Dear colleague,

Parity and time reversal reduce the sixteen helicity amplitudes of elastic electron--muon scattering to six. The problems below build the Jacob--Wick expansion, from which this count follows, and then express your cross sections through the six amplitudes.

I consider a reaction $1+2\to3+4$ in the centre-of-mass frame, with $\hbar$ and the speed of light set to 1. The particles are massive, and the two members of each pair are distinguishable. Particle $i$ has mass $m_i$, spin $s_i$, intrinsic parity $\eta_i$ of modulus one, and helicity $\lambda_i$, the spin component along its own momentum. Particle 1 arrives along $+z$ with momentum of magnitude $k$, and particle 3 leaves in the direction $\Omega=(\theta,\phi)$. The scattering operator $S$ is taken to commute with rotations. I abbreviate
\begin{equation}
\lambda=\lambda_1-\lambda_2,\qquad \mu=\lambda_3-\lambda_4,\qquad s=\sin\frac{\theta}{2},\qquad c=\cos\frac{\theta}{2}.
\end{equation}

Rotations are active, and angular momentum states carry Condon--Shortley phases. The Wigner functions $d^J_{\lambda\mu}(\theta)=\langle J\lambda|e^{-i\theta J_y}|J\mu\rangle$ are then real, and I use their standard properties
\begin{equation}\label{sym}
d^J_{-\lambda,-\mu}(\theta)=d^J_{\mu\lambda}(\theta)=(-1)^{\lambda-\mu}d^J_{\lambda\mu}(\theta),
\end{equation}
\begin{equation}\label{half}
e^{-i\pi J_y}|JM\rangle=(-1)^{J-M}|J,-M\rangle,
\end{equation}
\begin{equation}\label{orth}
\int_0^\pi d^J_{\lambda\mu}(\theta)\,d^{J'}_{\lambda\mu}(\theta)\sin\theta\,d\theta=\frac{2\,\delta_{JJ'}}{2J+1}.
\end{equation}

\medskip\noindent\textbf{Problem 1.} Construct two-particle states of definite helicities and definite total angular momentum, and find their angular wave functions.

\emph{Solution.} Give particle 1 at rest the spin projection $\lambda_1$ on the $z$ axis and boost it along $+z$. Give particle 2 at rest the projection $-\lambda_2$ and boost it along $-z$. The product state $|0;\lambda_1\lambda_2\rangle$ has helicities $\lambda_1,\lambda_2$ and $J_z=\lambda$, and this prescription fixes its phase. Rotations preserve helicities, so for other directions I define
\begin{equation}\label{rot}
|\theta\phi;\lambda_1\lambda_2\rangle=e^{-i\phi J_z}e^{-i\theta J_y}e^{i\phi J_z}|0;\lambda_1\lambda_2\rangle .
\end{equation}
With the delta function of total energy and momentum factored out, these states are normalised to $\delta(\Omega-\Omega')$ times Kronecker symbols in the helicities.

Decompose the state along the axis into normalised eigenstates of total angular momentum:
\begin{equation}\label{axis}
|0;\lambda_1\lambda_2\rangle=\sum_{J}N_J\,|J\lambda;\lambda_1\lambda_2\rangle,\qquad J=|\lambda|,|\lambda|+1,\dots
\end{equation}
The phase of each multiplet is chosen to make $N_J$ positive. Since the rotated states span the space with these helicities, there is one multiplet for each $J$. Applying the rotation \eqref{rot} to \eqref{axis} and taking the scalar product with a member of the multiplet gives
\begin{equation}\label{wave}
\langle\theta\phi;\lambda_1\lambda_2|JM;\lambda_1\lambda_2\rangle=N_J\,e^{i(M-\lambda)\phi}\,d^J_{M\lambda}(\theta).
\end{equation}
By \eqref{orth} the squared norm of this function is $4\pi N_J^2/(2J+1)$, whence $N_J^2=(2J+1)/4\pi$.

\medskip\noindent\textbf{Problem 2.} Expand the scattering amplitude in partial waves, normalising it so that $d\sigma/d\Omega=|f|^2$ for given helicities.

\emph{Solution.} At large separation $r$, regarded as a distribution in the direction $\hat{\mathbf r}$, the incident plane wave is
\begin{equation}
e^{ikz}\simeq\frac{2\pi}{ikr}\left[e^{ikr}\delta(\hat{\mathbf r}-\hat{\mathbf z})-e^{-ikr}\delta(\hat{\mathbf r}+\hat{\mathbf z})\right].
\end{equation}
The interaction leaves the incoming part unchanged and acts with $S$ on the angular and helicity state of the outgoing part. Normalise the outgoing spherical waves of all channels to equal flux, and subtract the plane wave. The coefficient of the scattered wave is
\begin{equation}\label{fdef}
f_{\lambda_3\lambda_4;\lambda_1\lambda_2}(\theta,\phi)=\frac{2\pi}{ik}\,\langle\theta\phi;\lambda_3\lambda_4|S-1|0;\lambda_1\lambda_2\rangle .
\end{equation}
By Schur's lemma, a rotationally invariant $S$ is diagonal in $J$ and $M$ and independent of $M$. For each $J$ it is therefore a matrix $S^J$ in the helicities. Insert \eqref{axis} on the right of \eqref{fdef}, which sets $M=\lambda$, and use \eqref{wave} for the final pair. The factors combine to $2\pi N_J^2/ik=(2J+1)/2ik$, and we obtain the Jacob--Wick expansion
\begin{equation}\label{JW}
f_{\lambda_3\lambda_4;\lambda_1\lambda_2}(\theta,\phi)=\frac{1}{2ik}\sum_J(2J+1)\,\langle\lambda_3\lambda_4|S^J-1|\lambda_1\lambda_2\rangle\,d^J_{\lambda\mu}(\theta)\,e^{i(\lambda-\mu)\phi}.
\end{equation}
The sum runs in unit steps from $J_0=\max(|\lambda|,|\mu|)$. Both $J-\lambda$ and $J-\mu$ are integers, so $\lambda-\mu$ is an integer. The unit operator contributes $\delta_{\lambda_3\lambda_1}\delta_{\lambda_4\lambda_2}$ in elastic scattering and zero when the final pair differs from the initial one.

\medskip\noindent\textbf{Problem 3.} Write $T^J=(S^J-1)/2i$ and suppose that its elements fall faster than any power of $J$. Invert the expansion, and find the behaviour of $f$ in the forward and backward directions.

\emph{Solution.} I suppress the four helicity labels on $f$ and $T^J$. The orthogonality relation \eqref{orth} gives the partial waves and the integrated cross section:
\begin{equation}\label{proj}
T^J=\frac{k}{2}\int_0^\pi f(\theta,0)\,d^J_{\lambda\mu}(\theta)\sin\theta\,d\theta,\qquad
\sigma=\frac{4\pi}{k^2}\sum_J(2J+1)|T^J|^2 .
\end{equation}
For the angular dependence put $a=|\lambda-\mu|$, $b=|\lambda+\mu|$ and $n=J-J_0$. In terms of Jacobi polynomials the Wigner function is
\begin{equation}\label{jac}
d^J_{\lambda\mu}(\theta)=\xi\sqrt{\frac{n!\,(n+a+b)!}{(n+a)!\,(n+b)!}}\;s^a c^b\,P_n^{(a,b)}(\cos\theta),
\end{equation}
where $\xi=(-1)^{\lambda-\mu}$ for $\lambda>\mu$ and $\xi=1$ otherwise. The factor $s^ac^b$ is common to all $J$ and comes out of the sum. At fixed $a$ and $b$, the square root and the polynomial are bounded by a power of $J$, uniformly in the angle. Under our premise the remaining series converges uniformly to a continuous function $g$, so that
\begin{equation}\label{forward}
f(\theta,\phi)=e^{i(\lambda-\mu)\phi}\,\sin^{|\lambda-\mu|}\frac{\theta}{2}\,\cos^{|\lambda+\mu|}\frac{\theta}{2}\;g(\cos\theta).
\end{equation}
Thus $f$ vanishes forward at least as fast as $\sin^{|\lambda-\mu|}(\theta/2)$, and backward at least as fast as $\cos^{|\lambda+\mu|}(\theta/2)$. These zeros express the conservation of $J_z$: its initial value is $\lambda$, while the final pair has $J_z=\mu$ at $\theta=0$ and $J_z=-\mu$ at $\theta=\pi$.

\medskip\noindent\textbf{Problem 4.} Find the action of the parity operator $P$ on the states $|JM;\lambda_1\lambda_2\rangle$.

\emph{Solution.} Use the reflection in the $xz$ plane, $Y=Pe^{-i\pi J_y}$, which commutes with boosts along $z$. By \eqref{half}, it takes the rest state of particle $i$ with spin projection $\nu$ into $\eta_i(-1)^{s_i-\nu}$ times the state with projection $-\nu$. Our two particles have $\nu=\lambda_1$ and $\nu=-\lambda_2$, so
\begin{equation}
Y|0;\lambda_1\lambda_2\rangle=\eta_1\eta_2(-1)^{s_1+s_2-\lambda}\,|0;-\lambda_1,-\lambda_2\rangle .
\end{equation}
Expand both sides with \eqref{axis}, apply \eqref{half} to each multiplet on the left, and compare terms of equal $J$:
\begin{equation}
(-1)^{J-\lambda}P|J,-\lambda;\lambda_1\lambda_2\rangle=\eta_1\eta_2(-1)^{s_1+s_2-\lambda}\,|J,-\lambda;-\lambda_1,-\lambda_2\rangle .
\end{equation}
Parity commutes with the ladder operators $J_\pm$, so the relation extends to every $M$. Since $J-s_1-s_2$ is an integer, its sign in an exponent is immaterial, and
\begin{equation}\label{Pstate}
P|JM;\lambda_1\lambda_2\rangle=\eta_1\eta_2(-1)^{J-s_1-s_2}\,|JM;-\lambda_1,-\lambda_2\rangle .
\end{equation}

\medskip\noindent\textbf{Problem 5.} Assume that parity is conserved. Relate two amplitudes that differ by the reversal of all four helicities.

\emph{Solution.} Take the matrix element of $P^\dagger SP=S$ and apply \eqref{Pstate} to both pairs. The two powers of $-1$ multiply to $(-1)^{s_3+s_4-s_1-s_2}$, in which $J$ has cancelled. The intrinsic parities have modulus one, so
\begin{equation}\label{PS}
\langle-\lambda_3,-\lambda_4|S^J|-\lambda_1,-\lambda_2\rangle=\eta\,\langle\lambda_3\lambda_4|S^J|\lambda_1\lambda_2\rangle,
\end{equation}
\begin{equation}
\eta=\frac{\eta_3\eta_4}{\eta_1\eta_2}\,(-1)^{s_3+s_4-s_1-s_2}.
\end{equation}
The unit operator obeys the same relation, because $\eta=1$ in elastic scattering. In the expansion \eqref{JW}, reversing the helicities also changes the signs of $\lambda$ and $\mu$. This supplies the factor $(-1)^{\lambda-\mu}$ through \eqref{sym} and turns $\phi$ into $-\phi$ in the exponential. Neither sign factor depends on $J$, and at $\phi=0$ we have the parity relation
\begin{equation}\label{Pf}
f_{-\lambda_3,-\lambda_4;-\lambda_1,-\lambda_2}(\theta,0)=\eta\,(-1)^{\lambda-\mu}\,f_{\lambda_3\lambda_4;\lambda_1\lambda_2}(\theta,0).
\end{equation}
You will therefore find equal differential cross sections for the two helicity configurations. If all four helicities are zero and $\eta=-1$, the amplitude equals its own negative and vanishes at every angle.

\medskip\noindent\textbf{Problem 6.} For elastic scattering, with particle 3 of the same kind as 1 and particle 4 of the same kind as 2, find the consequence of time-reversal invariance.

\emph{Solution.} Choose the phase of the antiunitary time reversal $\Theta$ so that it takes a rest state of projection $\nu$ into $(-1)^{s_i-\nu}$ times the state of projection $-\nu$. By \eqref{half}, the antiunitary operator $K=e^{i\pi J_y}\Theta$ leaves the rest states unchanged. It commutes with boosts along $z$, since each of its factors reverses them, and so it leaves $|0;\lambda_1\lambda_2\rangle$ unchanged. It also commutes with $J_z$ and $J_\pm$. As the $N_J$ are real, every state $|JM;\lambda_1\lambda_2\rangle$ is invariant under $K$.

Invariance under time reversal and rotations means $KSK^{-1}=S^\dagger$. For two states $|p\rangle$ and $|q\rangle$ that are invariant under $K$, this gives $\langle p|S|q\rangle=\langle p|S^\dagger|q\rangle^*=\langle q|S|p\rangle$. Hence $S^J$ is a symmetric matrix. Exchanging initial and final helicities in \eqref{JW} then amounts to exchanging the indices of $d^J_{\lambda\mu}$, and \eqref{sym} yields
\begin{equation}\label{Tf}
f_{\lambda_1\lambda_2;\lambda_3\lambda_4}(\theta,0)=(-1)^{\lambda-\mu}\,f_{\lambda_3\lambda_4;\lambda_1\lambda_2}(\theta,0).
\end{equation}

\medskip\noindent\textbf{Problem 7.} Count the amplitudes of elastic electron--muon scattering, assuming both symmetries.

\emph{Solution.} Let particles 1 and 3 be the electron and particles 2 and 4 the muon, all of spin $1/2$, so that $\eta=1$. The particles are distinct, so there is no exchange symmetry to impose. Set $\phi=0$ and order the helicity pairs as $++$, $+-$, $-+$, $--$, with helicity differences $0,1,-1,0$. The amplitudes form a $4\times4$ matrix $F$, whose rows label the final pair and whose columns label the initial pair.

The parity relation \eqref{Pf} fixes the last two columns in terms of the first two, leaving eight entries. Among these, \eqref{Tf} gives $f_{++;+-}=-f_{+-;++}$, and \eqref{Tf} combined with \eqref{Pf} gives $f_{--;+-}=f_{-+;++}$. The other four entries are mapped onto themselves. Six amplitudes remain:
\begin{equation}
\begin{aligned}
f_1&=f_{++;++}, & f_2&=f_{+-;+-}, & f_3&=f_{--;++},\\
f_4&=f_{-+;+-}, & f_5&=f_{-+;++}, & f_6&=f_{+-;++}.
\end{aligned}
\end{equation}
Here $f_1$ and $f_2$ preserve both helicities, $f_3$ and $f_4$ reverse both, $f_5$ reverses that of the electron, and $f_6$ that of the muon. The full matrix is
\begin{equation}\label{F}
F=\begin{pmatrix}
f_1&-f_6&-f_5&f_3\\
f_6&f_2&f_4&-f_5\\
f_5&f_4&f_2&-f_6\\
f_3&f_5&f_6&f_1
\end{pmatrix}.
\end{equation}

You can obtain the same count from the partial waves. For $J\ge1$ form the combinations $(|{++}\rangle\pm|{--}\rangle)/\sqrt2$ and $(|{+-}\rangle\pm|{-+}\rangle)/\sqrt2$, which by \eqref{Pstate} have parity $\pm\eta_1\eta_2(-1)^{J-1}$. Then $S^J$ splits into two symmetric $2\times2$ blocks with three entries each. For $J=0$ the states with $\lambda=\pm1$ are absent, and each block has a single entry.

\medskip\noindent\textbf{Problem 8.} Calculate the six amplitudes for two pointlike Dirac particles of equal unit charge, exchanging one photon, to first order in the fine-structure constant $\alpha$. Give the photon an auxiliary mass $\kappa$.

\emph{Solution.} Let $E_i=\sqrt{k^2+m_i^2}$ and $W=E_1+E_2$. I use the metric $(+,-,-,-)$ and spinors normalised to $\bar uu=2m$. The electron and muon currents $j_1$ and $j_2$, each of the form $\bar u'\gamma^\rho u$, are conserved, so the momentum-dependent part of the propagator's numerator drops out. The Feynman rules give $\mathcal M=4\pi\alpha\,j_1\cdot j_2/(t-\kappa^2)$ with $t=-4k^2s^2$. In the normalisation of Problem 2 the amplitude is $f=\mathcal M/8\pi W$, that is,
\begin{equation}\label{born}
f=-\frac{G}{4}\,j_1\cdot j_2,\qquad G=\frac{2\alpha}{W(4k^2s^2+\kappa^2)}.
\end{equation}

In the Dirac representation, a spinor of helicity $h/2$ has upper components $\sqrt{E+m}\,\chi$ and lower components $h\sqrt{E-m}\,\chi$. With primes marking the final state and $\boldsymbol\sigma$ denoting the Pauli matrices,
\begin{equation}
j^0=\left[E+m+hh'(E-m)\right]\chi'^\dagger\chi,\qquad
\mathbf j=k\,(h+h')\,\chi'^\dagger\boldsymbol\sigma\chi .
\end{equation}
Following Problem 1, the initial $\chi$ has spin projection $\lambda_1$ for the electron and $-\lambda_2$ for the muon. The final $\chi'$ is built in the same way and rotated about $y$, which takes $(1,0)$ into $(c,s)$ and $(0,1)$ into $(-s,c)$. With $h_i=2\lambda_i$, the currents that preserve helicity are
\begin{equation}
j_1=2\,(E_1c,\;ks,\;ih_1ks,\;kc),\qquad j_2=2\,(E_2c,\;-ks,\;ih_2ks,\;-kc),
\end{equation}
and those that reverse it are
\begin{equation}
j_1=(-2h_1m_1s,\,0,\,0,\,0),\qquad j_2=(2h_2m_2s,\,0,\,0,\,0).
\end{equation}
Put $A=E_1E_2+k^2$. Two preserving currents have the product $4[Ac^2+(1+h_1h_2)k^2s^2]$, and every other product is that of the time components. Therefore
\begin{equation}\label{six}
\begin{aligned}
f_1&=-G\,(Ac^2+2k^2s^2), & f_2&=-G\,Ac^2,\\
f_3&=G\,m_1m_2\,s^2, & f_4&=-G\,m_1m_2\,s^2,\\
f_5&=G\,m_1E_2\,sc, & f_6&=-G\,m_2E_1\,sc .
\end{aligned}
\end{equation}
Reversing both $h_1$ and $h_2$ changes the sign of the single-flip products and leaves the others unchanged, as \eqref{Pf} demands. The sixteen products fill the matrix \eqref{F} with the signs shown there.

\medskip\noindent\textbf{Problem 9.} Compare these amplitudes with the forward rule \eqref{forward}, first for $\kappa>0$ and then for $\kappa\to0$.

\emph{Solution.} The exponents $(a,b)$ are $(0,0)$ for $f_1$ and $f_3$, $(0,2)$ for $f_2$, $(2,0)$ for $f_4$, and $(1,1)$ for $f_5$ and $f_6$. Each amplitude in \eqref{six} contains its factor $s^ac^b$. The amplitude $f_3$ has an additional factor $s^2$, which the rule permits because $g$ may vanish.

With $x=\cos\theta$, each $g$ is a polynomial divided by $x_0-x$, where $x_0=1+\kappa^2/2k^2$. For $\kappa>0$ it is analytic on the interval $-1\le x\le1$. The Jacobi coefficients of such a function fall geometrically, so the premise of Problem 3 is met.

For the massless photon, take $\kappa\to0$ at fixed $\theta>0$. The relations \eqref{Pf} and \eqref{Tf} hold for every $\kappa$ and survive this limit, and so does the count of six. But now $G=\alpha/(2Wk^2s^2)$, which lowers each forward power by two. The amplitudes $f_1$ and $f_2$ grow as $s^{-2}$, and their projections \eqref{proj} diverge logarithmically. The amplitudes $f_5$ and $f_6$ grow as $s^{-1}$, while $f_4=-\alpha m_1m_2/(2Wk^2)$ is constant although $|\lambda-\mu|=2$.

To see how this constant fits with Problem 3, calculate its partial waves. By \eqref{jac}, $d^J_{1,-1}=\frac12(1-x)P_n^{(2,0)}(x)$ with $n=J-1$. Rodrigues' formula reads
\begin{equation}
(1-x)^2P_n^{(2,0)}(x)=\frac{(-1)^n}{2^n\,n!}\,\frac{d^n}{dx^n}\left[(1-x)^{n+2}(1+x)^n\right].
\end{equation}
Integrating by parts $n$ times, with vanishing boundary terms, gives
\begin{equation}
\int_{-1}^1d^J_{1,-1}\,dx=\frac{1}{2^{n+1}}\int_{-1}^1(1-x)(1+x)^n\,dx=\frac{2}{J(J+1)},
\end{equation}
so that \eqref{proj} yields
\begin{equation}
\langle{-+}|T^J|{+-}\rangle=-\frac{\alpha\,m_1m_2}{2Wk\,J(J+1)}.
\end{equation}
These partial waves fall as a power of $J$, so the premise behind \eqref{forward} is not met at $\kappa=0$. For the massless photon you should apply the forward rule to $s^2f$, in which the pole is cancelled.

\medskip\noindent\textbf{Problem 10.} Find the unpolarised cross section, the helicity asymmetries and the helicity-flip probabilities, and evaluate them for $\kappa=0$.

\emph{Solution.} Let $\sigma_{\lambda_1\lambda_2}$ be the differential cross section summed over final helicities. The columns of \eqref{F} give
\begin{equation}
\begin{aligned}
\sigma_{++}=\sigma_{--}&=|f_1|^2+|f_3|^2+|f_5|^2+|f_6|^2,\\
\sigma_{+-}=\sigma_{-+}&=|f_2|^2+|f_4|^2+|f_5|^2+|f_6|^2 .
\end{aligned}
\end{equation}
With unpolarised muons, your counting rate is thus unchanged when you reverse the electron helicity. This follows from \eqref{Pf} without the one-photon model.

The unpolarised cross section is $\bar\sigma=(\sigma_{++}+\sigma_{+-})/2$. Inserting \eqref{six} gives $\bar\sigma=G^2B$, with
\begin{equation}
B=A^2c^4+\left(2Ak^2+m_1^2E_2^2+m_2^2E_1^2\right)s^2c^2+\left(m_1^2m_2^2+2k^4\right)s^4 .
\end{equation}
Because $E_i^2=k^2+m_i^2$, the coefficient of $s^2c^2$ equals $A^2+m_1^2m_2^2$. Using $s^2+c^2=1$, we arrive at
\begin{equation}
\bar\sigma=\frac{\alpha^2B}{4W^2k^4s^4},\qquad B=A^2c^2+m_1^2m_2^2s^2+2k^4s^4 .
\end{equation}
If you polarise both beams, you can form the asymmetry
\begin{equation}
\Delta=\frac{\sigma_{++}-\sigma_{+-}}{\sigma_{++}+\sigma_{+-}}=\frac{2k^2s^2\,(Ac^2+k^2s^2)}{B}.
\end{equation}
Let $w_1$ be the probability that an electron of definite helicity, scattered through $\theta$ by unpolarised muons, emerges with the opposite helicity. Let $w_2$ be the same probability with the roles of the particles exchanged. Summing the corresponding entries of \eqref{F} gives
\begin{equation}
\begin{aligned}
w_1&=\frac{|f_3|^2+|f_4|^2+2|f_5|^2}{2\bar\sigma}=\frac{m_1^2s^2\,(m_2^2+k^2c^2)}{B},\\
w_2&=\frac{|f_3|^2+|f_4|^2+2|f_6|^2}{2\bar\sigma}=\frac{m_2^2s^2\,(m_1^2+k^2c^2)}{B}.
\end{aligned}
\end{equation}

For numbers I take the electron mass $m_1=0.511$ MeV and an assumed round muon mass $m_2=200\,m_1$, so the results belong to this model. At $k=100$ MeV and $\theta=\pi/3$, with $\hbar$ and the speed of light restored, the six amplitudes are
\begin{equation}
\begin{aligned}
f_1&=-0.0275\ \mathrm{fm}, & f_2&=-0.0216\ \mathrm{fm},\\
f_3&=1.55 \times 10^{-5}\ \mathrm{fm}, & f_4&=-1.55 \times 10^{-5}\ \mathrm{fm},\\
f_5&=3.75 \times 10^{-5}\ \mathrm{fm}, & f_6&=-0.00525\ \mathrm{fm}.
\end{aligned}
\end{equation}
They give $\bar\sigma=6.40 \times 10^{-4}\ \mathrm{fm}^2$ per steradian, an asymmetry $\Delta=0.228$, and flip probabilities $w_1=2.57 \times 10^{-6}$ and $w_2=0.0430$. The difference of the probabilities is $w_2-w_1=(m_2^2-m_1^2)k^2s^2c^2/B$, so in this model you will find the muon's helicity reversed more often than the electron's at every angle with $0<\theta<\pi$.

Compared with the helicity-preserving amplitudes, which grow as $s^{-2}$ in the forward direction, the single-flip amplitudes grow only as $s^{-1}$, and the double-flip amplitudes are constant. You can read these powers from the slopes in the figure, where I plot the moduli against $s$ on logarithmic axes for $\kappa=0$, $k=100$ MeV and the masses above. The muon-flip curve lies above the electron-flip curve by the factor $m_2E_1/m_1E_2=140$, and both fall towards zero in the backward direction, as does $|f_2|$.

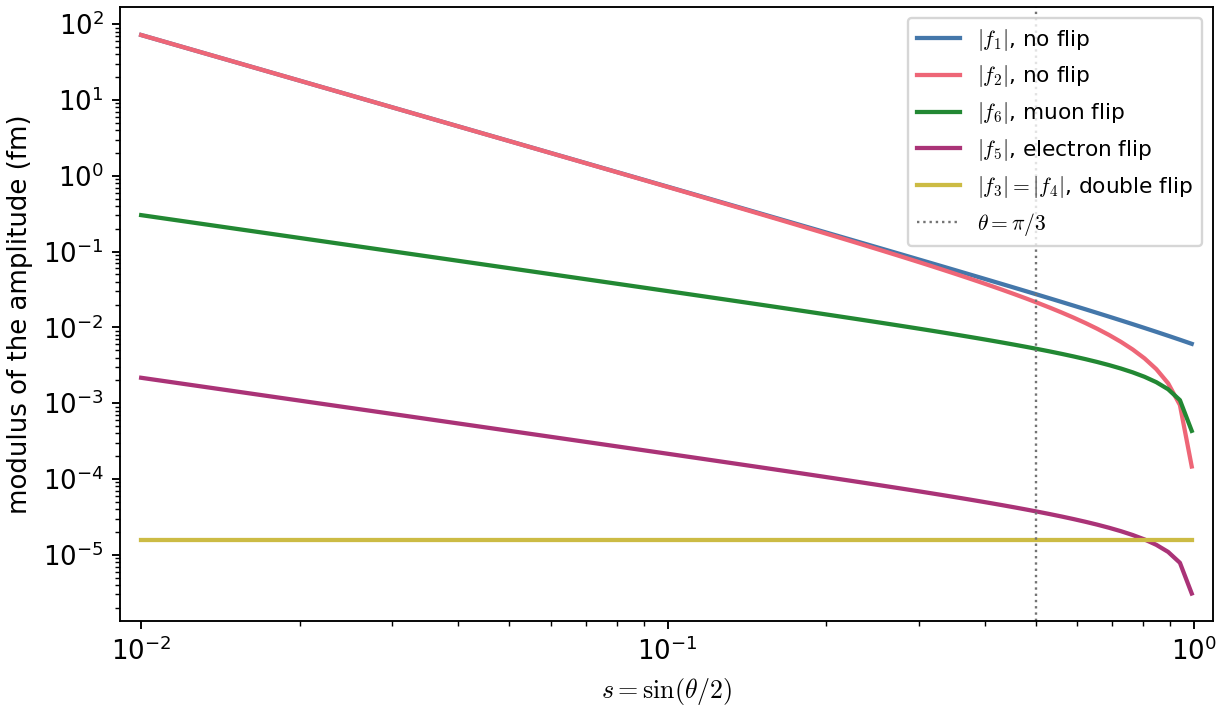

Yours sincerely,

Your colleague in theory